\section*{Single-channel conductance from tunnelling to contact}

\subsection*{1. Premises and conventions}

A surface orbital $|s\rangle$ and an apex orbital $|a\rangle$ are orthonormal. A real hopping $t\neq0$ between them is the sole coupling of the two electrodes. Electrons are independent and spin-degenerate, the temperature is zero, and the bias $U$ tends to zero. All energy-dependent quantities are taken at the Fermi level.

For the decoupled electrodes ($t=0$), write the retarded local Green functions as
\begin{equation}
g_j=\pi\rho_j(\lambda_j-i),\qquad \rho_j>0,\qquad j=s,a .
\end{equation}
Here $\rho_j$ is the local density of states per spin and $\lambda_j=\mathrm{Re}\,g_j/(\pi\rho_j)$. The conductance unit is $G_0=2e^2/h$, with $e>0$.

\subsection*{2. All orders in the hopping}

The equation $\mathcal T=V+Vg\mathcal T$, with $V=t(|a\rangle\langle s|+|s\rangle\langle a|)$, gives
\begin{equation}
\tau\equiv\langle a|\mathcal T|s\rangle=\frac{t}{1-t^2g_sg_a}.
\end{equation}
The golden rule with $\mathcal T$ in place of $V$ gives the current
\begin{equation}
I=2e\,\frac{2\pi}{\hbar}\,|\tau|^2\rho_s\rho_a\,eU .
\end{equation}
Hence $G=I/U=G_0T$, with
\begin{equation}
T=\frac{4\pi^2t^2\rho_s\rho_a}{|1-t^2g_sg_a|^2}.
\end{equation}

\textbf{Check by wave matching.} Take two semi-infinite chains with internal hopping $-\beta$, $\beta>0$, joined by a bond $-t$. At energy $-2\beta\cos k$, $0<k<\pi$, the end-site function is $g=-e^{ik}/\beta$. Let the waves be $e^{ikn}+re^{-ikn}$ for $n\le0$ and $\tau_ke^{ikn}$ for $n\ge1$. The two end-site equations become
\begin{equation}
t\tau_ke^{ik}=\beta(e^{ik}+re^{-ik}),\qquad \beta\tau_k=t(1+r),
\end{equation}
and their solution is
\begin{equation}
|\tau_k|^2=\frac{4\beta^2t^2\sin^2k}{\beta^4+t^4-2\beta^2t^2\cos2k}.
\end{equation}
Inserting $g$ and $\rho=\sin k/(\pi\beta)$ into $T$ gives the same expression.

\subsection*{3. Dimensional analysis}

The inputs are $t$ (energy) and the real and imaginary parts of two Green functions (inverse energy). Five quantities with one dimension leave four dimensionless groups. The rescaling $g_s\to cg_s$, $g_a\to g_a/c$ with $c>0$ leaves $T$ unchanged and removes one more. The remaining three are $\lambda_s$, $\lambda_a$ and
\begin{equation}
x=\pi^2t^2\rho_s\rho_a=(t/t_c)^2,\qquad t_c=\frac{1}{\pi\sqrt{\rho_s\rho_a}} .
\end{equation}
In these variables
\begin{equation}
T=\frac{4x}{1+2x(1-\lambda_s\lambda_a)+x^2(1+\lambda_s^2)(1+\lambda_a^2)} .
\end{equation}

\textbf{Bound.} Subtraction from 1 gives
\begin{equation}
1-T=\frac{|1-t^2g_sg_a^*|^2}{|1-t^2g_sg_a|^2}\ge0 .
\end{equation}
So $G\le G_0$ for all $\lambda_j$. Equality requires $t^2g_sg_a^*=1$, that is, $\lambda_s=\lambda_a=\lambda$ and $x=1/(1+\lambda^2)$.

\subsection*{4. Coupling strength at $\lambda_s=\lambda_a=0$}

For purely imaginary $g_j$,
\begin{equation}
T=\frac{4x}{(1+x)^2},\qquad \frac{d\ln T}{d\ln x}=\frac{1-x}{1+x}.
\end{equation}
The three regimes are
\begin{align}
x\ll1:&\quad T=4x\,[1-2x+O(x^2)],\\
x\to1:&\quad T=1-\tfrac14(\ln x)^2+O((\ln x)^4),\\
x\gg1:&\quad T=\frac4x\left[1-\frac2x+O(x^{-2})\right].
\end{align}
The first leading term is Bardeen's result, $G=G_0\,4\pi^2t^2\rho_s\rho_a$. Thus $T$ scales as $t^2$ and as each $\rho_j$ at weak coupling, and as $t^{-2}$ and $\rho_j^{-1}$ at strong coupling.

\textbf{Crossovers.} The asymptotes $4x$ and $4/x$ reach the bound 1 at $x=1/4$ and $x=4$, where $T=16/25$. Saturation therefore spans $t_c/2\le t\le2t_c$. Bardeen's term exceeds $T$ by the factor $(1+x)^2$, so a relative excess $\varepsilon$ is reached at $x_\varepsilon=\sqrt{1+\varepsilon}-1$.

\subsection*{5. Real parts of the Green functions}

At weak coupling and fixed $\lambda_j$,
\begin{equation}
T=4x\,[1-2x(1-\lambda_s\lambda_a)+O(x^2)] .
\end{equation}
The first correction changes sign at $\lambda_s\lambda_a=1$.

Now let one electrode have a real part: $\lambda_s=\lambda$, $\lambda_a=0$. Then
\begin{equation}
T=\frac{4x}{(1+x)^2+x^2\lambda^2}.
\end{equation}
At fixed $x$ the limits are
\begin{align}
\lambda\to0:&\quad T=\frac{4x}{(1+x)^2}\left[1-\frac{x^2\lambda^2}{(1+x)^2}+O(\lambda^4)\right],\\
|\lambda|\to\infty:&\quad T=\frac{4}{x\lambda^2}\left[1-\frac{(1+x)^2}{x^2\lambda^2}+O(\lambda^{-4})\right].
\end{align}
The crossover, where $T$ is half its value at $\lambda=0$, lies at $|\lambda|=(1+x)/x$. It is at 2 for $x=1$ and moves out as $1/x$ for $x\to0$.

Maximising over $x$ at fixed $\lambda$ gives
\begin{equation}
x_*=\frac1{\sqrt{1+\lambda^2}},\qquad T_*=\frac{2}{1+\sqrt{1+\lambda^2}} .
\end{equation}
Hence $T_*\simeq1-\lambda^2/4$ for small $|\lambda|$, and $T_*\simeq(2/|\lambda|)(1-1/|\lambda|)$ for large $|\lambda|$.

\subsection*{6. Displacement}

Model the gap by a flat barrier of height $\phi$ above the Fermi level, at zero lateral wave vector. The tails are $\psi_s\propto e^{-\kappa\zeta}$ and $\psi_a\propto e^{-\kappa(d-\zeta)}$, with $\kappa=\sqrt{2m\phi}/\hbar$, free-electron mass $m$ and gap width $d$. Bardeen's matrix element is proportional to
\begin{equation}
\psi_s\psi_a'-\psi_a\psi_s'\propto2\kappa e^{-\kappa d},
\end{equation}
so $t\propto e^{-\kappa d}$ at fixed $\phi$. Keep this law, $\phi$ and $g_j$ unchanged down to contact, with $\lambda_j=0$. Measure the displacement $z$ from the position where $x=1$, positive on withdrawal. Then $x=e^{-2\kappa z}$ and
\begin{equation}
G=\frac{G_0}{\cosh^2\kappa z}.
\end{equation}
The limits are
\begin{align}
\kappa|z|\ll1:&\quad G/G_0=1-(\kappa z)^2+O((\kappa z)^4),\\
\kappa z\gg1:&\quad G/G_0=4e^{-2\kappa z}[1-2e^{-2\kappa z}+O(e^{-4\kappa z})].
\end{align}
At fixed $z>0$ they are also the limits of small and large $\phi$. The crossover $x=1/4$ lies at $z_c=\ln2/\kappa$, which scales as $\phi^{-1/2}$.

Define the apparent barrier from the slope:
\begin{equation}
\phi_{\rm app}=\frac{\hbar^2}{8m}\left(\frac{d\ln G}{dz}\right)^2=\phi\tanh^2\kappa z=\phi\,(1-G/G_0).
\end{equation}
It tends to $\phi$ in the tunnelling limit and vanishes at $z=0$.

\subsection*{7. Numbers for a model Au single-atom contact}

Set $\phi$ to the Au(111) work function, 5.33 eV (compiled by Patra, 2017). Assume $\rho_s=$ 0.3 and $\rho_a=$ 0.2 eV$^{-1}$ per spin. The scales of the model are then:
\begin{itemize}
\item conductance: $G_0=$ 77.5 $\mu$S;
\item hopping at saturation: $t_c=$ 1.30 eV;
\item decay constant: $\kappa=$ 1.18 \AA$^{-1}$;
\item saturation crossover: $z_c=$ 0.586 \AA;
\item Bardeen excess $\varepsilon=$ 0.1: $x_\varepsilon=$ 0.0488, at $z=$ 1.28 \AA.
\end{itemize}

\begin{center}
\begin{tabular}{ccccc}
$z$ (\AA) & $x$ & $4x$ & $G/G_0$ & $\phi_{\rm app}$ (eV)\\ \hline
0.5 & 0.306 & 1.23 & 0.718 & 1.50\\
1 & 0.0939 & 0.376 & 0.314 & 3.66\\
2 & 0.00882 & 0.0353 & 0.0347 & 5.15
\end{tabular}
\end{center}

In the first row Bardeen's term $4x$ violates the bound, while the all-order result obeys it.

Bardeen's term crosses the bound at $z_c=$ 0.586 \AA{} and keeps rising towards $z=0$, whereas the all-order conductance levels off at $G_0$. Both are plotted against the displacement for $\phi=$ 5.33 eV and $\lambda_s=\lambda_a=0$. On withdrawal the two curves merge into the same exponential decay.

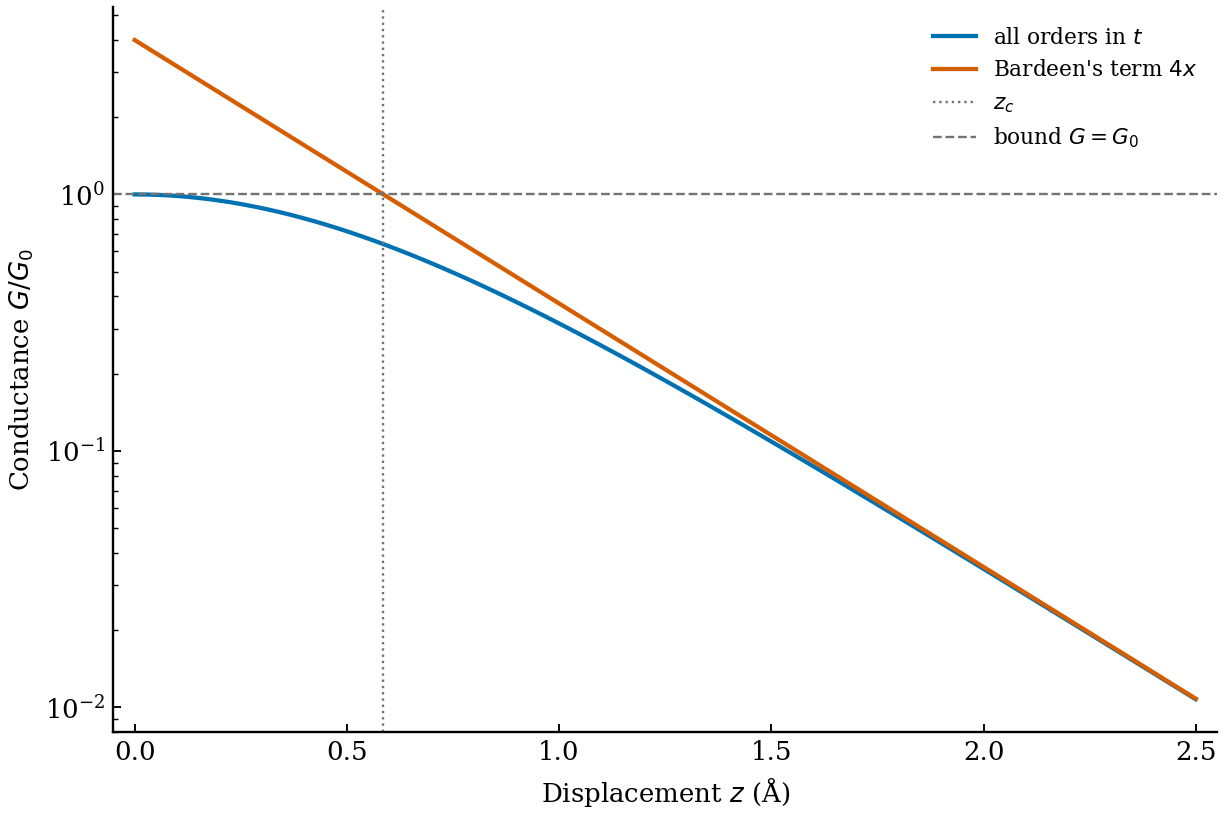

Now assume a one-sided real part $\lambda=$ 1 at unchanged $\rho_j$. At $t=t_c$ the transmission is 0.800. The best hopping becomes $t_c\sqrt{x_*}=$ 1.09 eV, and the maximum conductance is 0.828 $G_0$, or 64.2 $\mu$S.